# Scale length of a MOSFET with a physically thick high-k insulator

## The question and the result

**Student:** Two gate insulators with the same equivalent oxide thickness (EOT) have the same capacitance per area. Why should one of them control a short channel less well than the other?

**Lecturer:** Capacitance per area describes a field that points straight from gate to channel. In a short channel the field also has a component along the channel, and that component meets the physical thickness of the insulator. Let us fix the model first.

- Depth is $x$, position along the channel is $y$, and nothing varies across the width.
- The insulator fills $-t_i<x<0$ with permittivity $\varepsilon_i=k_i\varepsilon_0$. The semiconductor fills $0<x<W$ with $\varepsilon_s=k_s\varepsilon_0$. Both permittivities are constant scalars.
- The gate at $x=-t_i$ and the plane $x=W$ are equipotentials. Here $W$ is the depletion depth, held fixed along the channel.
- The charge density $\rho(x)$ is fixed and depends on depth alone.
- Source and drain prescribe the potential on the whole end faces $y=0$ and $y=L$, in the insulator as well as in the semiconductor.

**Student:** There is charge in the semiconductor. How can Laplace's equation be enough?

**Lecturer:** Subtract the long-channel solution $v(x)$, which obeys $(\varepsilon v')'=-\rho$ and takes the gate and bottom potentials. The remainder $u=\psi-v$ then satisfies
$$\nabla\cdot(\varepsilon\nabla u)=0,\qquad u(-t_i,y)=u(W,y)=0,$$
with end values $u(x,0)=g_S(x)$ and $u(x,L)=g_D(x)$. All short-channel effects on the potential are in $u$.

The result to be proved is that $u$ at mid-channel is a sum of terms, each with a factor
$$\frac{1}{2\cosh(\pi L/2\lambda_n)}=\frac{e^{-\pi L/(2\lambda_n)}}{1+e^{-\pi L/\lambda_n}},$$
where the lengths $\lambda_n$ solve
$$\frac{1}{\varepsilon_i}\tan\frac{\pi t_i}{\lambda}+\frac{1}{\varepsilon_s}\tan\frac{\pi W}{\lambda}=0. \tag{1}$$
The largest root is the scale length $\lambda$. I shall write $\kappa=\pi/\lambda$ for the decay constant.

## First derivation: matching eigenmodes

**Lecturer:** Try $u=\varphi(x)Y(y)$. Separation gives $Y''=\kappa^2Y$ and
$$(\varepsilon\varphi')'=-\kappa^2\varepsilon\varphi,\qquad \varphi(-t_i)=\varphi(W)=0.$$

**Student:** Why is the separation constant positive? With the other sign, $Y$ would oscillate along the channel.

**Lecturer:** Multiply the equation for $\varphi$ by $\varphi$ and integrate by parts. The boundary terms vanish, and the interface terms cancel because $\varphi$ and $\varepsilon\varphi'$ are continuous. What remains is
$$\int\varepsilon\varphi'^2dx=\kappa^2\int\varepsilon\varphi^2dx.$$
Both integrals are positive, so $\kappa^2>0$.

In each layer the solution that vanishes at the outer plane is a sine:
$$\varphi=A\sin\kappa(x+t_i)\ \ (x<0),\qquad \varphi=B\sin\kappa(W-x)\ \ (x>0).$$
Continuity of the potential and of the normal displacement at $x=0$ requires
$$A\sin\kappa t_i=B\sin\kappa W,\qquad \varepsilon_iA\cos\kappa t_i=-\varepsilon_sB\cos\kappa W.$$

**Student:** Where does the minus sign come from?

**Lecturer:** The second sine has the argument $\kappa(W-x)$, so its derivative with respect to $x$ carries a factor $-1$. A nonzero pair $A,B$ exists when the determinant vanishes:
$$\varepsilon_i\cos\kappa t_i\sin\kappa W+\varepsilon_s\sin\kappa t_i\cos\kappa W=0. \tag{2}$$
Division by $\varepsilon_i\varepsilon_s\cos\kappa t_i\cos\kappa W$ gives (1).

**Student:** And if a cosine is zero?

**Lecturer:** Then (2) forces the other cosine to be zero as well, and both tangents in (1) diverge. Such a $\kappa$ is a legitimate mode. Equation (1) is to be read as (2) in that case.

**Student:** You promised a largest $\lambda$. Does it exist, and where is it?

**Lecturer:** Divide (2) by the two sines instead:
$$H(\kappa)=\varepsilon_i\cot\kappa t_i+\varepsilon_s\cot\kappa W=0. \tag{3}$$
On the interval $0<\kappa<\pi/\max(t_i,W)$ neither sine vanishes. There $H$ decreases strictly from $+\infty$ to $-\infty$, so it has one zero. This is the smallest $\kappa$, hence the largest $\lambda$, and it obeys
$$\lambda>\max(t_i,W). \tag{4}$$

**Student:** So far you have modes. How do they add up to the potential of the device?

**Lecturer:** The mode equation is a regular Sturm–Liouville problem with a piecewise constant coefficient. Its eigenfunctions are complete and orthogonal with weight $\varepsilon$:
$$\int\varepsilon\varphi_m\varphi_n\,dx=0\quad(m\ne n),\qquad N_n=\int\varepsilon\varphi_n^2\,dx.$$
Here and below, integrals over $x$ run from $-t_i$ to $W$. Expand the end values with coefficients
$$b_n=\frac1{N_n}\int\varepsilon g_S\varphi_n\,dx,\qquad c_n=\frac1{N_n}\int\varepsilon g_D\varphi_n\,dx.$$
The function $Y$ that takes the value $b_n$ at $y=0$ and $c_n$ at $y=L$ is fixed by $Y''=\kappa_n^2Y$, so
$$u(x,y)=\sum_n\varphi_n(x)\,\frac{b_n\sinh\kappa_n(L-y)+c_n\sinh\kappa_ny}{\sinh\kappa_nL}.$$
At $y=L/2$ use $\sinh\kappa_nL=2\sinh(\kappa_nL/2)\cosh(\kappa_nL/2)$:
$$u(x,L/2)=\sum_n\frac{(b_n+c_n)\,\varphi_n(x)}{2\cosh(\kappa_nL/2)}. \tag{5}$$
With $\kappa_n=\pi/\lambda_n$ this is the stated result.

## Second derivation: a test charge and its poles

**Student:** I would trust it more if the same lengths came out without guessing a product form or borrowing a completeness theorem.

**Lecturer:** Then let a test charge measure the device. Remove the end faces for a moment, so that the two layers extend over all $y$ between grounded planes. Put a line charge $Q$ per unit width on the interface at $x=0$, $y=0$, and call its potential $G(x,y)$. Define
$$\hat G(x,q)=\int_{-\infty}^{\infty}G(x,y)e^{-iqy}dy.$$
In each layer $\hat G''=q^2\hat G$. With $\hat G(0,q)=U$ the solutions are
$$\hat G=U\frac{\sinh q(x+t_i)}{\sinh qt_i}\ (x<0),\qquad \hat G=U\frac{\sinh q(W-x)}{\sinh qW}\ (x>0).$$
Gauss's law at the interface, $\varepsilon_i\hat G'(0^-)-\varepsilon_s\hat G'(0^+)=Q$, gives
$$U=\frac{Q}{D(q)},\qquad D(q)=q\,[\varepsilon_i\coth qt_i+\varepsilon_s\coth qW].$$

**Student:** There is no $\lambda$ in this.

**Lecturer:** It appears when we transform back. For $y>0$ we close the integral over $q$ in the upper half plane, so we need the poles of $\hat G$. Where $\sinh qt_i$ vanishes in the denominator, $D$ diverges as well and $\hat G$ stays finite. The same holds for $\sinh qW$. The poles are therefore the zeros of $D$.

**Student:** Could such a zero lie off the imaginary axis? Then the response would oscillate as it decays.

**Lecturer:** At a zero $q_0$ the function $\varphi=\hat G/U$ has continuous displacement and obeys $(\varepsilon\varphi')'=q_0^2\varepsilon\varphi$. Multiply by $\varphi^*$ and integrate:
$$q_0^2=-\frac{\int\varepsilon|\varphi'|^2dx}{\int\varepsilon|\varphi|^2dx}<0.$$
So $q_0=i\kappa$ with real $\kappa$, and
$$D(i\kappa)=\kappa\,[\varepsilon_i\cot\kappa t_i+\varepsilon_s\cot\kappa W].$$
Its zeros are those of (3), which is (1) rearranged. The scale length has come out as a pole of a response function.

**Student:** Closing the contour needs a bound.

**Lecturer:** For $x<0$ take the rectangle $|\mathrm{Re}\,q|\le K$, $0\le\mathrm{Im}\,q\le K$ with $K=m\pi/t_i$ and integer $m$. The real parts of $\coth qt_i$ and $\coth qW$ have the same sign, that of $p=\mathrm{Re}\,q$, so they cannot cancel.

- On the upper edge $\coth qt_i=\coth pt_i$, so $|D|\ge\varepsilon_i|q|\,|\coth pt_i|$. This gives $|\hat G|\le Q/(\varepsilon_i|q|)$. The edge contributes at most $2Qe^{-Ky}/\varepsilon_i$, which vanishes as $m\to\infty$.
- On the sides $|D|\ge\varepsilon_i|q|\tanh Kt_i$. Hence $|\hat G|$ is at most a constant over $K$. The factor $e^{-y\,\mathrm{Im}\,q}$ makes the integral along the side finite, and this contribution vanishes too.

For $x>0$ exchange the layers and take $K=m\pi/W$.

The residues need the slope of $D(i\kappa)$ at a zero. There the bracket vanishes, so
$$\frac{d}{d\kappa}D(i\kappa)\Big|_{\kappa_n}=-\kappa_nS_n,\qquad S_n=\frac{\varepsilon_it_i}{\sin^2\kappa_nt_i}+\frac{\varepsilon_sW}{\sin^2\kappa_nW}.$$
The sum of residues is
$$G(x,y)=Q\sum_n\frac{\varphi_n(x)}{\kappa_nS_n}\,e^{-\kappa_n|y|},\qquad \varphi_n(0)=1. \tag{6}$$

**Student:** That is an endless strip with a charge in it. My device has a source, a drain and no test charge.

**Lecturer:** Two steps bring us back. First, put the charge at mid-channel and ground both end faces. Image charges $(-1)^mQ$ at $y=L/2+mL$, with $m$ running over all integers, make the potential vanish at $y=0$ and $y=L$. For $0<y<L/2$ the exponentials form two geometric series:
$$\sum_m(-1)^me^{-\kappa|y-L/2-mL|}=\frac{(e^{\kappa y}-e^{-\kappa y})e^{-\kappa L/2}}{1+e^{-\kappa L}}=\frac{\sinh\kappa y}{\cosh(\kappa L/2)}.$$
Its slope at $y=0$ is $\kappa/\cosh(\kappa L/2)$, and by symmetry the slope at $y=L$ is the negative of that.

Second, apply Green's identity to $u$ and to this grounded potential $G_0$, which obeys $\nabla\cdot(\varepsilon\nabla G_0)=-Q\,\delta(x)\delta(y-L/2)$:
$$Q\,u(0,L/2)=\int\varepsilon\left[g_S\,\partial_yG_0\big|_{y=0}-g_D\,\partial_yG_0\big|_{y=L}\right]dx.$$
Insert the slopes. The factor $\kappa_n$ cancels:
$$u(0,L/2)=\sum_n\frac{1}{S_n\cosh(\kappa_nL/2)}\int\varepsilon\varphi_n\,(g_S+g_D)\,dx. \tag{7}$$
This is the same device with the same end values, and each term carries the same factor $1/\cosh(\pi L/2\lambda_n)$.

**Student:** Do the amplitudes agree with (5) too?

**Lecturer:** Integrate the squared sines with $\varphi_n(0)=1$:
$$N_n=\frac{S_n}{2}-\frac{H(\kappa_n)}{2\kappa_n}=\frac{S_n}{2}.$$
With $S_n=2N_n$, (7) is (5) at $x=0$. Modes with a node at the interface are missing from (7), and in (5) they contribute nothing at $x=0$.

**Student:** Give me a case I can check without either derivation.

**Lecturer:** Let $\varepsilon_i=\varepsilon_s$, $t_i=W$ and $L=2W$. The cross-section is a uniform square. Hold both end faces at $g_0$ and the other two sides at zero. If all four sides were at $g_0$, the centre would be at $g_0$. By symmetry each side supplies a quarter, so two sides give $g_0/2$. Equation (7) becomes
$$\frac{u}{g_0}=\sum_{m=0}^{\infty}\frac{2(-1)^m}{a_m\cosh a_m},\qquad a_m=(m+\tfrac12)\pi,$$
and the sum is 0.5000.

## What the equation says about thickness

**Student:** Then where does EOT enter?

**Lecturer:** Through the thin-film limit. Since $\pi W/\lambda=\pi-\pi(\lambda-W)/\lambda$, equation (1) can be rewritten as
$$\frac1{\varepsilon_i}\tan\frac{\pi t_i}{\lambda}=\frac1{\varepsilon_s}\tan\frac{\pi(\lambda-W)}{\lambda}.$$
When both arguments are small, each tangent may be replaced by its argument:
$$\lambda\approx W+\frac{\varepsilon_s}{\varepsilon_i}t_i. \tag{8}$$
Define $\mathrm{EOT}=t_ik_{\rm ref}/k_i$, with $k_{\rm ref}$ the relative permittivity of the reference oxide. Then (8) reads $\lambda\approx W+(k_s/k_{\rm ref})\,\mathrm{EOT}$. In this limit EOT is all that matters about the insulator.

**Student:** So a larger $k_i$ at fixed thickness pulls $\lambda$ down to $W$?

**Lecturer:** That depends on the thickness. Write (3) as $\cot\kappa t_i=-(\varepsilon_s/\varepsilon_i)\cot\kappa W$ and let $\varepsilon_i\to\infty$ with $t_i$ and $W$ fixed.

- If $2t_i>W$, the right side tends to zero near $\kappa=\pi/(2t_i)$, which lies inside the interval of the first root. So $\lambda\to2t_i$.
- If $2t_i\le W$, then $\cot\kappa t_i$ is positive throughout that interval. A root must have $\cot\kappa W<0$, and as $\varepsilon_i$ grows it moves to the end $\kappa=\pi/W$. So $\lambda\to W$.

Together,
$$\lambda\to\max(2t_i,\,W)\qquad(\varepsilon_i\to\infty,\ t_i\text{ and }W\text{ fixed}). \tag{9}$$

**Student:** Why twice the thickness?

**Lecturer:** When $\cot\kappa t_i=0$, the mode has zero slope on the insulator side of the interface. It rises from zero at the gate to its crest at the interface, which is a quarter of a sine period. The full period is $2\pi/\kappa=2\lambda$, so $t_i=\lambda/2$.

**Student:** At fixed EOT, though, $t_i$ grows together with $k_i$.

**Lecturer:** Then the bound (4) settles the matter:
$$\lambda>t_i=\frac{k_i}{k_{\rm ref}}\,\mathrm{EOT}.$$
At fixed EOT, $\lambda$ grows without limit as $k_i$ does. EOT alone does not fix the electrostatics.

## A titanium-oxide model film at fixed EOT

**Student:** Is this visible for a film with a TiO₂-like permittivity?

**Lecturer:** Take an EOT of 1 nm and a model film with an assumed isotropic relative permittivity $k_i=$ 80. The other parameters are assumed as well: $k_{\rm ref}=$ 3.9, $k_s=$ 12, $W=$ 10 nm and $L=$ 40 nm. For comparison, take the reference oxide itself and a film of assumed permittivity 20, all at the same EOT. The last column is $1/(2\cosh(\pi L/2\lambda))$ for the longest mode.

| $k_i$ | $t_i$ (nm) | $\lambda$ from (8) (nm) | $\lambda$ from (1) (nm) | mid-channel factor |
|---|---|---|---|---|
| 3.9 | 1 | 13.1 | 12.7 | 0.00702 |
| 20 | 5.13 | 13.1 | 14.1 | 0.0117 |
| 80 | 20.5 | 13.1 | 37.8 | 0.183 |

**Student:** The third column does not move at all.

**Lecturer:** It depends on the insulator through EOT alone, and EOT is the same in every row. The root of (1) for the thick film is 2.98 times that for the reference oxide. It lies between the bound $t_i$ from (4) and the value $2t_i=$ 41.0 nm from (9).

How does the scale length leave the thin-film value as the permittivity rises at fixed EOT? The plot shows $\lambda$ from (1) against $k_i$, together with the limit (8) and the bound $t_i$, for an EOT of 1 nm, $W=$ 10 nm, $k_s=$ 12 and $k_{\rm ref}=$ 3.9. The root starts slightly below the constant value of (8), crosses it and keeps rising, while the physical thickness itself eventually exceeds that value, so that (8) then violates the bound (4).

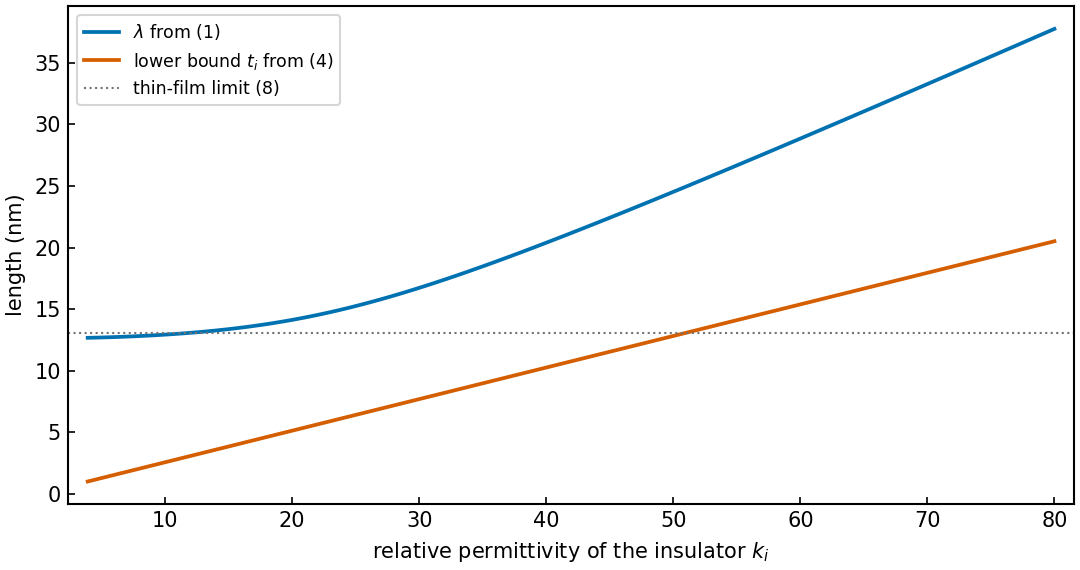

**Student:** Could I repair this with a longer channel?

**Lecturer:** The factor depends on $L/\lambda$. To bring the thick film to the factor of the reference oxide at 40 nm, the channel must be 119 nm long.

**Student:** Is that factor the whole disturbance of the potential?

**Lecturer:** No. By (5) it multiplies $(b_1+c_1)\varphi_1$, which depends on the end profiles $g_S$ and $g_D$. The table compares how the longest mode decays, and it holds for the model parameters stated.

## What each route assumes

**Student:** Which premises belong to both derivations, and which to one?

**Lecturer:** Both use the model listed at the start:

- constant scalar permittivities and layers that are uniform along $y$;
- plane equipotentials at the gate and at the depth $W$;
- fixed charge that depends on depth alone, so no mobile charge responds to $u$;
- potentials prescribed on the whole of both end faces.

**The eigenmode route** assumes in addition that the modes are complete, which it takes from the Sturm–Liouville theorem. It needs end profiles that can be expanded in those modes. In return it gives $u$ at every depth and every position along the channel.

**The test-charge route** takes neither completeness nor orthogonality as a premise. It assumes that the Fourier transform can be inverted, and it proves the bound that closes the contour. It also uses Green's identity, and plane parallel end faces so that the images work. As written, it gives $u$ at one point, the interface at mid-channel.

**Student:** So if I let $W$ vary along the channel, which derivation survives?

**Lecturer:** Neither as it stands. The first needs modes that do not change with $y$, and the second needs a strip that looks the same from every $y$. Equation (1) rests on that shared premise.